\section*{The charge neutrality level as a state-weighted mean of the bands}

A metal contact drains electron weight from the valence states of a semiconductor and puts some into its conduction states. At one position of the Fermi level the two transfers cancel. We tie this position to the zero of the local Green function, and then locate that zero from the numbers of valence and conduction states and their mean energies. At each prompt marked \textbf{Predict}, write down an answer before reading on.

\subsection*{1. Premises and conventions}

\begin{description}
\item[P1 (crystal).] Independent electrons move in a crystal of $M$ formula units with a fixed one-electron Hamiltonian $H$. The basis has $N=N_v+N_c$ orthonormal localized orbitals per formula unit. The eigenstates form a valence group, with $N_v$ states per formula unit and highest energy $E_{\rm VBM}$, and a conduction group, with $N_c$ states and lowest energy $E_{\rm CBM}$. The gap $E_g=E_{\rm CBM}-E_{\rm VBM}$ is positive. The crystal is neutral when the valence group is full and the conduction group is empty.
\item[P2 (contact).] Each orbital is coupled to the states of its own metallic reservoir by the same real matrix element $t$. Each reservoir has a constant density of states $\rho$ between $-B$ and $B$, and the limit $B\to\infty$ is taken first. The reservoirs share one Fermi level $\mu$, and the temperature is zero.
\item[P3 (weak coupling).] The level width $\Gamma$ caused by the contact is small compared with the distance from $\mu$ to the nearest level of the crystal.
\item[P4 (lumping).] The valence states are all placed at their mean energy $E_v$, and the conduction states at their mean energy $E_c$.
\end{description}

P1 and P2 hold throughout; P3 and P4 are named where they enter. States are counted for one spin direction, and $e>0$ is the elementary charge. With $b=v$ or $c$, let $D_b(\epsilon)$ be the density of states of group $b$ per formula unit, and let $D=D_v+D_c$. The number of states, mean energy and variance of a group are
\begin{equation}
N_b=\int D_b\,d\epsilon,\quad
E_b=\frac1{N_b}\int\epsilon D_b\,d\epsilon,\quad
\sigma_b^2=\frac1{N_b}\int(\epsilon-E_b)^2D_b\,d\epsilon .
\end{equation}
Thus $E_v$ and $E_c$ are band centres, to be kept apart from the band edges $E_{\rm VBM}$ and $E_{\rm CBM}$. We write $\Delta=E_c-E_v$ for the separation of the centres and $r=N_v/N_c$ for the ratio of the state counts.

\subsection*{2. The local Green function}

Let $|l\rangle$ run over the $MN$ orbitals. The local Green function is the sum of the diagonal elements of $(z-H)^{-1}$ over the orbitals of a formula unit, averaged over the formula units:
\begin{equation}
G(z)=\frac1M\sum_l\langle l|(z-H)^{-1}|l\rangle .
\end{equation}

\begin{quote}\textbf{Predict.} The eigenstates may mix oxygen and metal orbitals. Once their energies are known, do you need the mixing coefficients to evaluate $G$?\end{quote}

You do not. The sum is a trace, which has the same value in every orthonormal basis. In the basis of eigenstates, with energies $\epsilon_j$,
\begin{equation}\label{eq:G}
G(z)=\frac1M\sum_j\frac1{z-\epsilon_j}=\int\frac{D(\epsilon)}{z-\epsilon}\,d\epsilon=G_v(z)+G_c(z),
\end{equation}
where $G_b$ is the integral over $D_b$. For a real energy $E$ in the gap, every valence denominator is positive and every conduction denominator is negative, so $G_v>0$ and $G_c<0$. Differentiation gives
\begin{equation}\label{eq:mono}
G'(E)=-\int\frac{D(\epsilon)}{(E-\epsilon)^2}\,d\epsilon<0 .
\end{equation}
Hence $G$ falls across the gap and has at most one zero there. A change that raises $G$ moves this zero up, and a change that lowers $G$ moves it down.

\subsection*{3. What the contact does to a level}

A column of the Green function of the coupled system solves the Schr\"odinger equation at a complex energy $z$, taken with ${\rm Im}\,z>0$, with a unit source on one crystal orbital. Call its amplitudes $\psi_l$ on the orbitals and $a_k$ on the reservoir states, of energies $\eta_k$, attached to orbital $l$. The reservoir rows read $(z-\eta_k)a_k=t\psi_l$. The row of orbital $l$ contains the term $-t\sum_k a_k$, which therefore equals $-S(z)\psi_l$, with the self-energy
\begin{equation}
S(z)=t^2\rho\int_{-B}^{B}\frac{d\eta}{z-\eta}=t^2\rho\,[\ln(z+B)-\ln(z-B)].
\end{equation}
As $B\to\infty$ the real parts of the logarithms cancel, while their imaginary parts tend to $0$ and $\pi$. So $S=-i\Gamma$, with $\Gamma=\pi t^2\rho$.

\begin{quote}\textbf{Predict.} Every orbital has acquired the same self-energy. Does this mix the eigenstates of $H$? What shape does a sharp level take?\end{quote}

The self-energy is a multiple of the unit matrix, so it mixes no eigenstates. It turns $(z-H)^{-1}$ into $(z+i\Gamma-H)^{-1}$. The density of states on the crystal orbitals is $-1/\pi$ times the imaginary part of the local Green function just above the real axis, which now gives
\begin{equation}
D_\Gamma(E)=-\frac1\pi{\rm Im}\,G(E+i\Gamma)=\int D(\epsilon)\,\frac{\Gamma/\pi}{(E-\epsilon)^2+\Gamma^2}\,d\epsilon .
\end{equation}
Each level has become a Lorentzian of unit area and half-width $\Gamma$, whose tail reaches into the gap.

\subsection*{4. Neutrality and the zero of $G$}

At zero temperature all weight below $\mu$ is occupied. Integrating one Lorentzian from $-\infty$ to $\mu$ gives the occupation of a level at $\epsilon$:
\begin{equation}\label{eq:f}
f(\epsilon)=\frac12+\frac1\pi\arctan\frac{\mu-\epsilon}{\Gamma}.
\end{equation}
The number of excess electrons per formula unit and spin direction is
\begin{equation}\label{eq:q}
q(\mu)=\int D(\epsilon)f(\epsilon)\,d\epsilon-N_v ,
\end{equation}
and the charge per formula unit is $-2eq$. Since $dq/d\mu=D_\Gamma(\mu)>0$, $q$ rises strictly from $-N_v$ to $N_c$ as $\mu$ runs over the real axis. It therefore vanishes at a single value $\mu_0$, the \emph{neutral Fermi level}. We define the \emph{charge neutrality level} $E_{\rm CNL}$ as the limit of $\mu_0$ for $\Gamma\to0$.

\begin{quote}\textbf{Predict.} Put $\mu$ in the gap, at a distance $x\gg\Gamma$ from a level. How does the weight of that level on the far side of $\mu$ depend on $x$?\end{quote}

For $u>0$ we have $\arctan u=\pi/2-\arctan(1/u)$. A valence level thus lacks the weight $1-f=\pi^{-1}\arctan[\Gamma/(\mu-\epsilon)]$, and a conduction level holds the weight $f=\pi^{-1}\arctan[\Gamma/(\epsilon-\mu)]$. Taking gain minus loss,
\begin{equation}\label{eq:bal}
\pi q(\mu)=\int D_c\arctan\frac{\Gamma}{\epsilon-\mu}\,d\epsilon-\int D_v\arctan\frac{\Gamma}{\mu-\epsilon}\,d\epsilon .
\end{equation}
Under P3 each arctangent approaches its argument, so a level at distance $x$ transfers the weight $\Gamma/(\pi x)$. This is the inverse distance that appears in Eq.~\eqref{eq:G}. Using $0\le u-\arctan u\le u^3/3$ for each level, we obtain
\begin{equation}\label{eq:key}
\left|q(\mu)+\frac{\Gamma}{\pi}G(\mu)\right|\le\frac{N\Gamma^3}{3\pi L^3},
\end{equation}
where $L$ is the distance from $\mu$ to the nearer band edge. To first order in $\Gamma$, therefore, $q=-\Gamma G(\mu)/\pi$. Where $G>0$ the valence loss prevails and the crystal is positively charged; where $G<0$ the conduction gain prevails and it is negatively charged.

Suppose that $G$ has a zero $E^*$ inside the gap. For any small $h>0$, Eq.~\eqref{eq:mono} gives $G(E^*-h)>0>G(E^*+h)$. By Eq.~\eqref{eq:key}, a small enough $\Gamma$ then makes $q(E^*-h)<0<q(E^*+h)$, which confines $\mu_0$ to within $h$ of $E^*$. Since $h$ is arbitrary, $E_{\rm CNL}=E^*$: \emph{a zero of the local Green function inside the gap is the charge neutrality level}. The contact parameters $t$ and $\rho$ have dropped out.

\subsection*{5. The zero for lumped bands}

Now apply P4. Each density becomes a single spike, $D_b=N_b\,\delta(\epsilon-E_b)$, the gap becomes the interval from $E_v$ to $E_c$, and Eq.~\eqref{eq:G} reduces to
\begin{equation}\label{eq:G0}
G_0(E)=\frac{N_v}{E-E_v}+\frac{N_c}{E-E_c}.
\end{equation}
This function tends to $+\infty$ just above $E_v$ and to $-\infty$ just below $E_c$, so it has a zero between them.

\begin{quote}\textbf{Predict.} Let the valence states outnumber the conduction states. Does the zero lie nearer the larger group or nearer the smaller one?\end{quote}

Over a common denominator,
\begin{equation}
G_0(E)=\frac{N_v(E-E_c)+N_c(E-E_v)}{(E-E_v)(E-E_c)}=\frac{NE-(N_vE_c+N_cE_v)}{(E-E_v)(E-E_c)} .
\end{equation}
The numerator is linear in $E$. Setting it to zero gives, under premises P1 to P4,
\begin{equation}\label{eq:main}
\boxed{E_{\rm CNL}=E_0\equiv\frac{N_vE_c+N_cE_v}{N_v+N_c}}
\end{equation}
We keep the symbol $E_0$ for this weighted mean when the bands are later given a width. The weights are crossed: each band energy is multiplied by the state count of the \emph{other} group. The distances from the two centres are
\begin{equation}\label{eq:lever}
E_0-E_v=\frac{N_v}{N}\Delta=\frac{r\Delta}{1+r},\qquad E_c-E_0=\frac{N_c}{N}\Delta=\frac{\Delta}{1+r}.
\end{equation}
The zero lies nearer the smaller group. Each state transfers a weight inversely proportional to its distance from $\mu$, so a group with $r$ times fewer states must be $r$ times closer to balance the other.

Inserting these distances in the derivative of Eq.~\eqref{eq:G0} gives the slope at the zero,
\begin{equation}\label{eq:slope}
G_0'(E_0)=-\frac{N^2}{\Delta^2}\left(\frac1{N_v}+\frac1{N_c}\right)=-\frac{N^3}{N_vN_c\Delta^2}.
\end{equation}

\subsection*{6. A sparse conduction band}

Describe an oxide A$_m$O$_n$ by three $p$ orbitals on each oxygen atom and one $s$ orbital on each metal atom A, and let these form $3n$ valence and $m$ conduction states. Then $r=3n/m$, and we call the conduction band sparse when $r>1$. The counts belong to the chosen basis: a further empty band would add a negative term to $G$ and lower the zero.

\begin{quote}\textbf{Predict.} Hold $E_v$ and $E_c$ fixed and increase $r$. Can $E_0$ pass the centre $E_c$? Can it pass the bottom of the band that was lumped there?\end{quote}

Separating the midpoint of the two centres from Eq.~\eqref{eq:main}, and then differentiating, we find
\begin{equation}\label{eq:mid}
E_0=\frac{E_v+E_c}{2}+\frac{\Delta}{2}\,\frac{r-1}{r+1},\qquad \frac{dE_0}{dr}=\frac{\Delta}{(1+r)^2}>0 .
\end{equation}
Equal counts put the level at the midpoint. A sparse conduction band pushes it above the midpoint, and as $r\to\infty$ it approaches $E_c$ from below without passing it. The edge $E_{\rm CBM}$ of the band before lumping lies below $E_c$, however, and can be passed. By Eq.~\eqref{eq:lever} this happens when $\Delta/(1+r)<E_c-E_{\rm CBM}$. Writing $\Delta=(E_c-E_{\rm CBM})+(E_{\rm CBM}-E_v)$ and solving for $r$ gives
\begin{equation}\label{eq:r0}
E_0>E_{\rm CBM}\iff r>r_0\equiv\frac{E_{\rm CBM}-E_v}{E_c-E_{\rm CBM}} .
\end{equation}
This is a statement about the weighted mean $E_0$. To find the neutral Fermi level of bands with a width, we drop P4 and return to the full $G$.

\subsection*{7. Restoring the band widths}

For a state of group $b$, put $x_b=E-E_b$ and $y=\epsilon-E_b$. Applying $1/(x_b-y)=1/x_b+y/[x_b(x_b-y)]$ twice gives the identity
\begin{equation}
\frac1{E-\epsilon}=\frac1{x_b}+\frac{y}{x_b^2}+\frac{y^2}{x_b^2(E-\epsilon)} .
\end{equation}

\begin{quote}\textbf{Predict.} Integrate this identity over $D_b$. Which term vanishes, and what sign does the last term have for each band?\end{quote}

The term linear in $y$ integrates to zero because $E_b$ is the mean; this is the reason for lumping each group at its mean energy. What remains is
\begin{equation}
G_b(E)=\frac{N_b}{x_b}+R_b,\qquad R_b=\frac1{x_b^2}\int\frac{D_b\,y^2}{E-\epsilon}\,d\epsilon .
\end{equation}
In the gap $R_v\ge0$ and $R_c\le0$. By Eq.~\eqref{eq:mono}, valence width raises a zero in the gap and conduction width lowers it.

Let each band be narrow compared with its distance from $E_0$, that is, $|y|\ll N_b\Delta/N$ throughout the band. Then $E-\epsilon$ may be replaced by $x_b$ in $R_b$, with an error of third order in the widths, and $R_b=N_b\sigma_b^2/x_b^3$. At $E_0$, Eq.~\eqref{eq:lever} gives $x_v=N_v\Delta/N$ and $x_c=-N_c\Delta/N$, so
\begin{equation}
R_v+R_c=\frac{N^3}{\Delta^3}\left(\frac{\sigma_v^2}{N_v^2}-\frac{\sigma_c^2}{N_c^2}\right).
\end{equation}
The linearized condition for the zero is $G_0'(E_0)(E_{\rm CNL}-E_0)+R_v+R_c=0$. With Eq.~\eqref{eq:slope} it yields, to second order in the widths,
\begin{equation}
E_{\rm CNL}=E_0+\frac1\Delta\left(\frac{\sigma_v^2}{r}-r\sigma_c^2\right).
\end{equation}
The ratio $r$ that drives $E_0$ toward the conduction band also multiplies the downward shift caused by the width of that band.

\subsection*{8. When the level enters the conduction band}

If $E_0$ lies above $E_{\rm CBM}$, the narrow-band condition is violated, and we work from Eq.~\eqref{eq:bal} instead. Take the crystal to be infinite, with a density of states for which $G$ has a finite limit $G(E_{\rm CBM})$ at the top of the gap.

\begin{quote}\textbf{Predict.} Suppose $G(E_{\rm CBM})>0$. What is the sign of the charge when $\mu$ sits at the conduction edge, and which way must $\mu$ move to remove it?\end{quote}

As $\Gamma$ decreases to zero, $\Gamma^{-1}\arctan(\Gamma/x)$ increases to $1/x$ for each $x>0$. The monotone convergence theorem, applied to both integrals of Eq.~\eqref{eq:bal}, gives
\begin{equation}
\lim_{\Gamma\to0}\frac{\pi q(E_{\rm CBM})}{\Gamma}=-G(E_{\rm CBM}) .
\end{equation}
If $G(E_{\rm CBM})>0$, then $G$ is positive across the gap, and for small enough $\Gamma$ the crystal is still positively charged with $\mu$ at the edge. Since $q$ increases with $\mu$, neutrality requires $\mu_0>E_{\rm CBM}$. If $G(E_{\rm CBM})<0$, the same argument gives $\mu_0<E_{\rm CBM}$.

In the first case the depth of entry depends on the coupling. For any fixed $\mu$ above the edge, $f$ tends to a step as $\Gamma\to0$, so $q(\mu)$ tends to the positive number of conduction states below $\mu$. Hence $\mu_0$ ends up below that $\mu$: it approaches the edge from inside the band, and its limit is $E_{\rm CNL}=E_{\rm CBM}$.

To obtain a threshold in closed form, assume semi-elliptic bands of half-widths $W_b$:
\begin{equation}
D_b(\epsilon)=\frac{2N_b}{\pi W_b^2}\sqrt{W_b^2-(\epsilon-E_b)^2},\qquad|\epsilon-E_b|\le W_b .
\end{equation}
The substitution $\epsilon=E_b+W_b\cos\theta$ turns $D_b\,d\epsilon$ into the weight $(2N_b/\pi)\sin^2\theta\,d\theta$ on $0\le\theta\le\pi$. Dropping the index on $x_b$ and $W_b$, we split $W^2\sin^2\theta=(x-W\cos\theta)(x+W\cos\theta)-(x^2-W^2)$ and use the standard integral $\int_0^\pi d\theta/(x-W\cos\theta)=\pi/\sqrt{x^2-W^2}$ for $x>W$. Then
\begin{equation}
G_b=\frac{2N_b}{\pi}\int_0^\pi\frac{\sin^2\theta\,d\theta}{x-W\cos\theta}=\frac{2N_b}{W^2}\left(x-\sqrt{x^2-W^2}\right)=\frac{2N_b}{x+\sqrt{x^2-W^2}} .
\end{equation}
The band is symmetric, so $G_b$ is odd in $x$. At the conduction edge $x_v=W_v+E_g$ and $x_c=-W_c$, which gives
\begin{equation}\label{eq:edge}
G(E_{\rm CBM})=\frac{2N_v}{W_v+E_g+\sqrt{E_g(E_g+2W_v)}}-\frac{2N_c}{W_c} .
\end{equation}
This is positive when
\begin{equation}
r>r_1\equiv\frac{W_v+E_g+\sqrt{E_g(E_g+2W_v)}}{W_c} .
\end{equation}
For these bands Eq.~\eqref{eq:r0} reads $r_0=(W_v+E_g)/W_c$. The square root in $r_1$ lies between $0$ and $W_v+E_g$, so $r_0<r_1<2r_0$. For $r_0<r<r_1$ the weighted mean is above the edge while, at weak coupling, the neutral Fermi level is below it. For $r>r_1$ both are above it.

\subsection*{9. Numerical illustration: SnO$_2$}

Model SnO$_2$ with six filled O $2p$ bands and one empty Sn $5s$ band per formula unit, so that $N_v=6$, $N_c=1$ and $r=6$. For the gap take the compiled value $E_g=3.73$~eV (Miglio 2020). Assume semi-elliptic bands with half-widths $W_v=4$~eV and $W_c=3$~eV, and assume a level width $\Gamma=0.1$~eV. The results below rest on these assumed parameters and are those of the model.

With the zero of energy at $E_{\rm VBM}$, the centres are $E_v=-W_v=-4.00$~eV and $E_c=E_g+W_c=6.73$~eV. Their separation is $\Delta=10.73$~eV, and their midpoint, at 1.36~eV, lies in the gap.

\begin{quote}\textbf{Predict.} What fraction of $\Delta$ separates $E_0$ from $E_c$? Is that distance more or less than $W_c$?\end{quote}

By Eq.~\eqref{eq:lever} the distance is $\Delta/7=1.53$~eV, which is less than $W_c$. Equation~\eqref{eq:main} gives
\begin{equation}
E_0=\frac{6E_c+E_v}{7}=5.20~\text{eV}.
\end{equation}
By Eq.~\eqref{eq:mid}, the unequal counts have lifted the level $5\Delta/14=3.83$~eV above the midpoint. It has passed the conduction edge, in agreement with $r>r_0=2.58$. Solving Eq.~\eqref{eq:bal} for the two lumped levels at the assumed $\Gamma$, with the arctangents unexpanded, puts $\mu_0$ at 1.8~meV above $E_0$.

\begin{quote}\textbf{Predict.} Now restore the widths. Does the neutral Fermi level stay above the conduction edge, and does it stay near $E_0$?\end{quote}

The two terms of Eq.~\eqref{eq:edge} are $0.837$~eV$^{-1}$ and $-0.667$~eV$^{-1}$. Their sum is positive, in agreement with $r>r_1=4.78$. So $G$ has no zero in the gap, and at weak coupling $\mu_0$ lies in the conduction band. Its position follows from setting $q=0$ in Eq.~\eqref{eq:q}, with $f$ from Eq.~\eqref{eq:f}:
\begin{equation}
\sum_{b=v,c}\frac{2N_b}{\pi}\int_0^\pi\sin^2\theta\,f(E_b+W_b\cos\theta)\,d\theta=N_v .
\end{equation}
Numerical solution at the assumed $\Gamma$ gives $\mu_0=3.88$~eV, which is below $E_0$. In this model the six-to-one count thus puts the weighted mean 1.47~eV above the conduction-band minimum, and the neutral Fermi level of the semi-elliptic bands 0.15~eV above it.

The two thresholds for reaching the conduction edge appear when $E_0$ and the $E_{\rm CNL}$ of the semi-elliptic bands are plotted against $r$, at fixed $E_g=3.73$~eV, $W_v=4$~eV and $W_c=3$~eV. The weighted mean crosses the edge at $r_0=2.58$ and keeps rising, while $E_{\rm CNL}$, the zero of $G$ in the gap, rises more slowly and reaches the edge only at $r_1=4.78$. Beyond $r_1$ it stays at $E_{\rm CBM}$, because it is the limit of $\mu_0$ for $\Gamma\to0$; the depth of entry just found for $r=6$ comes from the finite $\Gamma$.

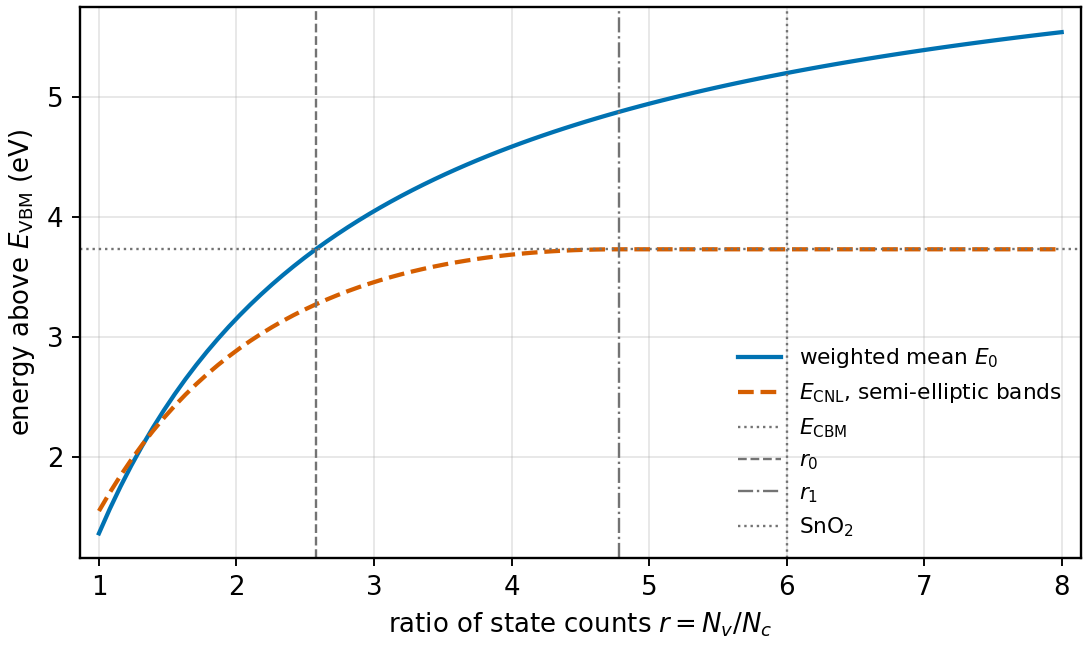

